# Mean and variance of leakage through a rough gate

## Premises and conventions

Let $y$ run across the width of a sheet, $0\le y\le W$, and let $L(y)$ be the local gate length along the direction of current. The bias and temperature are fixed.

1. **Parallel slices.** A slice of width $dy$ carries a leakage set by its own $L(y)$ alone. No current passes between slices. The slices are electrically independent, but their lengths may be statistically correlated.
2. **Exponential law.** With $L_0=\langle L\rangle$ and $\delta(y)=L(y)-L_0$, the leakage per unit width is
$$ j(y)=j_0\,e^{-a\,\delta(y)},\qquad a>0 . $$
Here $j_0$ is the value at $L=L_0$, and $a$ and $j_0$ are the same for all slices. The law is applied to every real $\delta$.
3. **Stationary Gaussian roughness.** Any finite set of values $\delta(y_1),\dots,\delta(y_n)$ is jointly Gaussian, with
$$ \langle\delta(y)\rangle=0,\qquad \langle\delta(y)\delta(y')\rangle=s^2\,r(|y-y'|),\qquad r(0)=1 . $$
The function $r$ is continuous, and the paths $\delta(y)$ are taken to be measurable.

Angle brackets denote the average over an ensemble of nominally identical gates. The total leakage and its smooth-gate value are
$$ I=j_0\int_0^W e^{-a\delta(y)}\,dy,\qquad I_0=j_0W . $$
The relative variance is referred to the mean of the rough gate:
$$ \mathcal R=\frac{\langle I^2\rangle-\langle I\rangle^2}{\langle I\rangle^2}. $$

## Step 1: average of an exponential

Let $X$ be Gaussian with zero mean and variance $v>0$. Completing the square gives
$$ -\frac{x^2}{2v}-ax=-\frac{(x+av)^2}{2v}+\frac{a^2v}{2}. $$
The shifted Gaussian integrates to one, so
$$ \langle e^{-aX}\rangle=\int_{-\infty}^{\infty}\frac{e^{-x^2/2v}}{\sqrt{2\pi v}}\,e^{-ax}\,dx=e^{a^2v/2}. \tag{1} $$
For $v=0$, $X=0$ with probability one and both sides equal 1.

## Step 2: mean leakage

The integrand of $I$ is positive, so Tonelli's theorem allows the ensemble average to be taken inside the integral. Equation (1) with $v=s^2$ gives
$$ \langle I\rangle=j_0\int_0^W\langle e^{-a\delta(y)}\rangle\,dy=I_0\,e^{a^2s^2/2}. \tag{2} $$
The factor contains neither $W$ nor $r$: correlation along the edge leaves the mean unchanged.

## Step 3: second moment

Write the square as a double integral and average inside it, again by Tonelli's theorem:
$$ \langle I^2\rangle=j_0^2\int_0^W\!\!\int_0^W\langle e^{-a[\delta(y)+\delta(y')]}\rangle\,dy\,dy'. $$
The sum $\delta(y)+\delta(y')$ is Gaussian with zero mean. Its variance is
$$ s^2+s^2+2s^2r(|y-y'|)=2s^2\,[1+r(|y-y'|)]. $$
By (1),
$$ \langle e^{-a[\delta(y)+\delta(y')]}\rangle=e^{a^2s^2}\,e^{a^2s^2r(|y-y'|)}. \tag{3} $$
The first factor on the right is the one in $\langle I\rangle^2=j_0^2W^2e^{a^2s^2}$. It cancels on division:
$$ \mathcal R=\frac1{W^2}\int_0^W\!\!\int_0^W\left[e^{a^2s^2r(|y-y'|)}-1\right]dy\,dy'. \tag{4} $$
The $-1$ has been moved inside because the square has area $W^2$. Since $|r|\le1$ by the Cauchy–Schwarz inequality, the integral is finite.

## Step 4: from two integrals to one

The integrand in (4) has the form $f(|y-y'|)$. The halves $y>y'$ and $y<y'$ of the square contribute equally. In the first half put $u=y-y'$ and keep $y'$; the Jacobian is 1. At fixed $u$, $y'$ runs from 0 to $W-u$. Hence
$$ \int_0^W\!\!\int_0^W f(|y-y'|)\,dy\,dy'=2\int_0^W(W-u)f(u)\,du. \tag{5} $$
Applied to (4), this gives the result
$$ \boxed{\;\mathcal R=\frac{2}{W^2}\int_0^W(W-u)\left[e^{a^2s^2r(u)}-1\right]du\;} \tag{6} $$

## Step 5: bounds for a correlated sheet

Set $q=a^2s^2$. The weight $p(u)=2(W-u)/W^2$ is non-negative and integrates to one on $[0,W]$, so it is a probability density. Define
$$ \bar r=\int_0^W p(u)\,r(u)\,du . $$
The exponential is convex, so Jensen's inequality bounds (6) from below. The condition $r\le1$ bounds it from above:
$$ e^{q\bar r}-1\;\le\;\mathcal R\;\le\;e^{q}-1. \tag{7} $$

**Upper bound.** It is reached when $r=1$ throughout the width. The gate then has one random length, and the sheet leaks as a single slice.

**Lower bound.** Consider the width-averaged deviation $\bar\delta=W^{-1}\int_0^W\delta\,dy$. It is a mean-square limit of Gaussian sums, hence Gaussian. By (5) its variance is $s^2\bar r$. A straight gate of length $L_0+\bar\delta$ would leak $I_0e^{-a\bar\delta}$. Equation (1) gives this substitute the mean $I_0e^{q\bar r/2}$ and the relative variance $e^{q\bar r}-1$. Since $\bar r\le1$, replacing the rough gate by its average length cannot raise either quantity above its rough-gate value.

## Step 6: exponential correlation

Take $r(u)=e^{-u/\Lambda}$, where $\Lambda$ is the correlation length, and set $w=W/\Lambda$. Expand the exponential in (6):
$$ e^{q r(u)}-1=\sum_{n=1}^{\infty}\frac{q^n}{n!}e^{-nu/\Lambda}. $$
The terms are bounded by $q^n/n!$, whose sum converges, so the series may be integrated term by term. For $k>0$, integration by parts gives
$$ \int_0^W(W-u)e^{-ku}\,du=\frac{kW-1+e^{-kW}}{k^2}. $$
With $k=n/\Lambda$,
$$ \mathcal R=\sum_{n=1}^{\infty}\frac{q^n}{n!}\,g(nw),\qquad g(z)=\frac{2(z-1+e^{-z})}{z^2}. \tag{8} $$
Here $\bar r=g(w)$. From $e^{-x}\ge1-x$ and
$$ \int_0^W p(u)\frac{u}{\Lambda}\,du=\frac{w}{3} $$
it follows that $\bar r\ge1-w/3$. Thus (7) becomes
$$ e^{q(1-w/3)}-1\le\mathcal R\le e^q-1 . $$
As $\Lambda/W\to\infty$ the two bounds meet, and $\mathcal R\to e^q-1$: averaging across the width no longer reduces the relative variance.

## Numerical illustration

Consider a model nanosheet of width $W$ = 30 nm with the exponential correlation of Step 6. The assumed parameters are:

- correlation length $\Lambda$ = 50 nm, longer than the width;
- standard deviation of the local gate length $s$ = 1 nm;
- leakage exponent $a$ = 0.8 nm$^{-1}$.

Then $q=a^2s^2$ = 0.640, $w=W/\Lambda$ = 0.600 and $\bar r=g(w)$ = 0.827.

The first three terms of (8) are 0.529, 0.143 and 0.0260. All later terms together add 0.00407.

| Quantity | Rough gate | Straight gate of average length | Fully correlated gate |
|---|---:|---:|---:|
| $\langle I\rangle/I_0$ | 1.38 | 1.30 | 1.38 |
| $\mathcal R$ | 0.702 | 0.697 | 0.896 |
| $\sqrt{\mathcal R}$ | 0.838 | 0.835 | 0.947 |

In this model, roughness multiplies the mean leakage by 1.38, and the standard deviation is 83.8 % of that mean. The relative variance is 78.3 % of its fully correlated value.

The relative variance of the rough gate rises with the correlation length and levels off at the fully correlated value only when $\Lambda$ is much longer than the width, while the straight gate of average length follows it closely from below. The curves show $\mathcal R$ from (8) and the lower bound in (7) against $\Lambda$, with $W$ = 30 nm, $s$ = 1 nm and $a$ = 0.8 nm$^{-1}$ held fixed; the horizontal line is the upper bound.

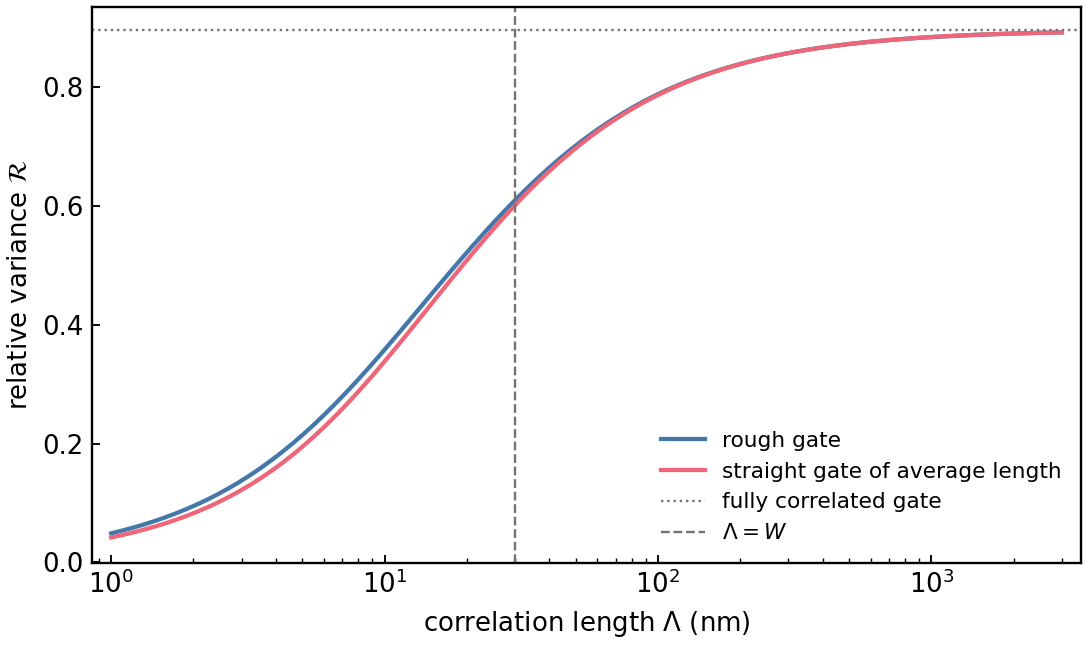

